# Eilenberger equation and normalisation: the lost $\tau_3$

**Status of these notes:** Attempt 1 is wrong. It loses a $\tau_3$ in the definition of the quasiclassical matrix. The mended derivation follows it.

## Premises and conventions

I take a spin-singlet s-wave superconductor with a quadratic band and a spherical Fermi surface. The density of states per spin is a constant $N_0$. Point impurities scatter elastically and enter in the Born approximation. $\Delta$ and $\mathbf A$ vary slowly on the scale of the Fermi wavelength, so I keep first order in gradients and in $\mathbf A$.

- $\omega>0$ is a Matsubara frequency in energy units, and $e$ is the signed carrier charge.
- $\Psi=(\psi_\uparrow,\psi_\downarrow^\dagger)^T$, $G=-\langle T\,\Psi\Psi^\dagger\rangle$, and $\hat\Delta=\begin{pmatrix}0&\Delta\\ \Delta^*&0\end{pmatrix}$.
- $\langle\cdot\rangle$ around quasiclassical functions is the average over Fermi-surface directions.
- $E=\sqrt{\omega^2+|\Delta|^2}$, $\gamma=\hbar/2\tau$, and $\boldsymbol\Pi=\nabla-2ie\mathbf A/\hbar$ acting on $f$.

The left Gor'kov equation is

$$(i\omega-\xi\tau_3+e\mathbf v_F\!\cdot\!\mathbf A-\hat\Delta-\Sigma)\,G=1,$$

and the right one has the same operator acting from the right. I insert $\tau_3^2=1$ and set $\mathcal G=\tau_3G$. Both equations then contain one operator, $K-\xi$:

$$(K-\xi)\mathcal G=1,\qquad \mathcal G(K-\xi)=1,$$

$$K=(i\omega+e\mathbf v_F\!\cdot\!\mathbf A)\tau_3-\hat\Delta\tau_3-\Sigma\tau_3 .$$

For relative wave vector $\mathbf p$ and centre-of-mass wave vector $\mathbf Q$, the kinetic energies on the two sides differ by $\hbar^2\mathbf p\cdot\mathbf Q/m=\hbar\mathbf v\cdot\mathbf Q$. Subtraction therefore gives

$$i\hbar\mathbf v_F\!\cdot\!\nabla\mathcal G+[K,\mathcal G]=0 .$$

Multiplying by $-i$ and writing $M=-iK$, I have

$$\hbar\mathbf v_F\!\cdot\!\nabla\mathcal G+[M,\mathcal G]=0. \tag{1}$$

## Attempt 1 (wrong)

I integrate over $\xi$ and define

$$\hat g_w=\frac{i}{\pi}\int d\xi\,G. \tag{2, wrong}$$

In the clean bulk,

$$G=-\frac{i\omega+\xi\tau_3+\hat\Delta}{\omega^2+\xi^2+|\Delta|^2}.$$

With symmetric limits the term odd in $\xi$ drops out, and

$$\hat g_w=\frac{\omega-i\hat\Delta}{E}.$$

This suggests the components

$$\hat g_w=\begin{pmatrix}g&-if\\-if^+&g\end{pmatrix}.$$

I put $\hat g_w$ in the place of $\mathcal G$ in (1). The part $g\cdot1$ commutes with $M$, so the source $2\Delta g$ disappears. The upper right entry becomes

$$\left(2\omega+\hbar\mathbf v_F\!\cdot\!\boldsymbol\Pi+\frac{\hbar}{\tau}\langle g\rangle\right)f=0. \tag{3, wrong}$$

A commutator equation conserves $\tfrac12\mathrm{tr}\,\hat g_w^2=g^2-ff^+$ along a trajectory. Matching to the bulk then gives

$$g^2-ff^+=\frac{\omega^2-|\Delta|^2}{\omega^2+|\Delta|^2}. \tag{4, wrong}$$

## The symptom

I test (3) in the uniform bulk with $\mathbf A=0$. It reads $(2\omega+\hbar g/\tau)f=0$ with $g=\omega/E>0$, which forces $f=0$. The $\xi$ integral that supplied the components gave $f=\Delta/E$. The equation contradicts its own bulk input.

Impurities don't remove the conflict. In the bulk, $\Sigma$ multiplies both $\omega$ and $\Delta$ by $1+\gamma/E$, and this factor cancels in $\omega/E$ and $\Delta/E$.

## The faulty line

The faulty line is (2). Equation (1) holds for $\tau_3G$, where $\xi$ multiplies the unit matrix and cancels. For $G$ itself the subtraction leaves $-\xi[\tau_3,G]$, so $\hat g_w$ has no right to stand in (1).

## Mended derivation

The definition has to be

$$\hat g=\frac{i}{\pi}\int d\xi\,\tau_3G .$$

Its bulk value is

$$\hat g_0=\frac1E\begin{pmatrix}\omega&-i\Delta\\ i\Delta^*&-\omega\end{pmatrix}.$$

The trace of a commutator vanishes, so (1) keeps $\mathrm{tr}\,\hat g$ constant along a trajectory. On a trajectory that reaches the bulk this constant is zero, and I can write

$$\hat g=\begin{pmatrix}g&-if\\ if^+&-g\end{pmatrix}.$$

For impurity density $n_i$ and strength $u_0$, the Born self-energy is

$$\Sigma=n_iu_0^2N_0\left\langle\int d\xi\,\tau_3G\tau_3\right\rangle=-i\gamma\langle\hat g\rangle\tau_3,\qquad \gamma=\pi n_iu_0^2N_0 .$$

Hence

$$M=(\omega-ie\mathbf v_F\!\cdot\!\mathbf A)\tau_3+i\hat\Delta\tau_3+\gamma\langle\hat g\rangle .$$

At $\mathbf A=0$ the upper right entry of the commutator is

$$[M,\hat g]_{12}=-2i\omega f+2i\Delta g+2i\gamma\,(g\langle f\rangle-f\langle g\rangle).$$

The term with $\mathbf A$ completes the gradient to $\boldsymbol\Pi$. Multiplying the entry of (1) by $i$ gives the **Eilenberger equation**

$$\boxed{(2\omega+\hbar\mathbf v_F\!\cdot\!\boldsymbol\Pi)f=2\Delta g+\frac{\hbar}{\tau}\big(g\langle f\rangle-f\langle g\rangle\big)}$$

The lower left entry gives its partner,

$$(2\omega-\hbar\mathbf v_F\!\cdot\!\boldsymbol\Pi^*)f^+=2\Delta^*g+\frac{\hbar}{\tau}\big(g\langle f^+\rangle-f^+\langle g\rangle\big).$$

For the normalisation I square the traceless matrix:

$$\hat g^2=(g^2+ff^+)\,1 .$$

Equation (1) implies $\hbar\mathbf v_F\cdot\nabla\hat g^2=-[M,\hat g^2]$. The right side vanishes because $\hat g^2$ is a multiple of the unit matrix. The bulk value is $\hat g_0^2=1$, so

$$\boxed{g^2+ff^+=1}$$

In the uniform bulk $M=(E+\gamma)\hat g_0$, which commutes with $\hat g_0$. The symptom is gone.

## Size of the error at $l$ comparable to $\xi_0$

I use a model superconducting metal line in place of an aluminium one, with $l/\xi_0=1$ at $0.5$ K and an assumed gap $\Delta=0.2$ meV at that temperature. The numbers below belong to this model. With $l=v_F\tau$ and $\xi_0=\hbar v_F/\pi\Delta$,

$$\frac{\gamma}{\Delta}=\frac{\pi\xi_0}{2l}=1.57.$$

**Normalisation.** At the lowest frequency, $\omega_0=\pi k_BT$, the right side of (4) is −0.372. The correct combination $g^2+ff^+$ equals 1.

**Lost terms.** Equation (3) lacks $2\Delta g+(\hbar/\tau)g\langle f\rangle$. In the bulk the impurity part is a fraction $\gamma/(E+\gamma)$ of this sum, here 56.5 % at $\omega_0$.

**Supercurrent.** I set $\mathbf A=0$, give $\Delta$ the phase $\mathbf q\cdot\mathbf r$ and let $\Delta$ now denote its real amplitude. With $u=\hbar\mathbf v_F\cdot\mathbf q/2$, the averages $\langle f\rangle$ and $\langle g\rangle$ keep their bulk values to first order in $q$. The amplitudes of $f$ and $f^+$ are equal, and the two boxed results give

$$g=\frac{b}{\sqrt{a^2+b^2}},\qquad a=\Delta\Big(1+\frac{\gamma}{E}\Big),\qquad b=\omega\Big(1+\frac{\gamma}{E}\Big)+iu .$$

The term linear in $u$ is

$$g_1=\frac{iu\,\Delta^2}{E^2(E+\gamma)} ,$$

and it is even in $\omega$. Measured from the normal state, whose current vanishes at $\mathbf A=0$, the current density is

$$\mathbf j=-2\pi i\,eN_0k_BT\sum_\omega\langle\mathbf v_Fg\rangle .$$

I define $n_s$ by $\mathbf j=en_s\hbar\mathbf q/2m$ and use $n/m=2N_0v_F^2/3$. With $\omega_k=(2k+1)\pi k_BT$ and $E_k=\sqrt{\omega_k^2+\Delta^2}$,

$$\frac{n_s}{n}=2\pi k_BT\sum_{k\ge0}\frac{\Delta^2}{E_k^2(E_k+\gamma)} .$$

For $\gamma\to0$ and $T\to0$ the sum becomes $\int_0^\infty d\omega\,\Delta^2/E^3=1$, so $n_s=n$. In the model line $n_s/n=0.447$.

Under the same flow, (3) becomes $(2\omega+2iu+2\gamma\langle g\rangle)f=0$. The bracket changes with direction through $u$ and can vanish for at most one value of $u$, so $f=0$ in all other directions. Then (4) fixes one value of $g^2$ for these directions. On a continuous branch $g$ is isotropic, and the current is zero. The lost $\tau_3$ removes the whole superfluid fraction of 0.447: a relative error of 100 %.

The mended superfluid fraction stands against the zero of Attempt 1 on a continuous branch, plotted over $l/\xi_0$ with $T=0.5$ K and $\Delta=0.2$ meV held fixed. The mended fraction rises with the mean free path, while Attempt 1 stays at zero throughout. The absolute error therefore grows towards the clean side, but the relative error is the same everywhere.

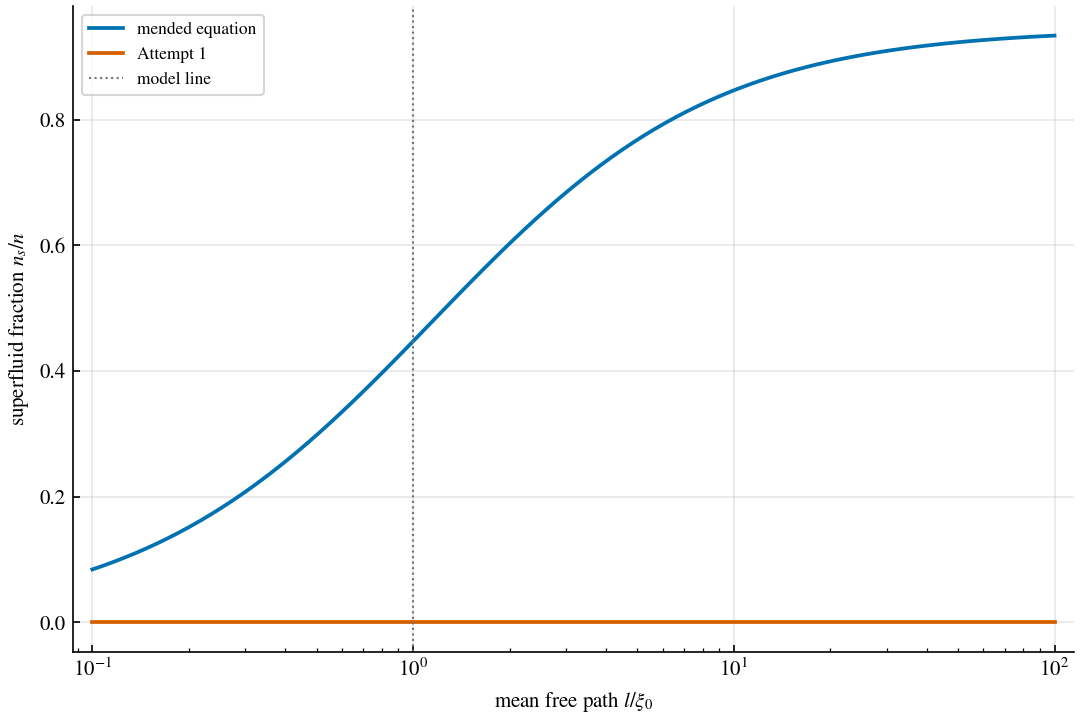

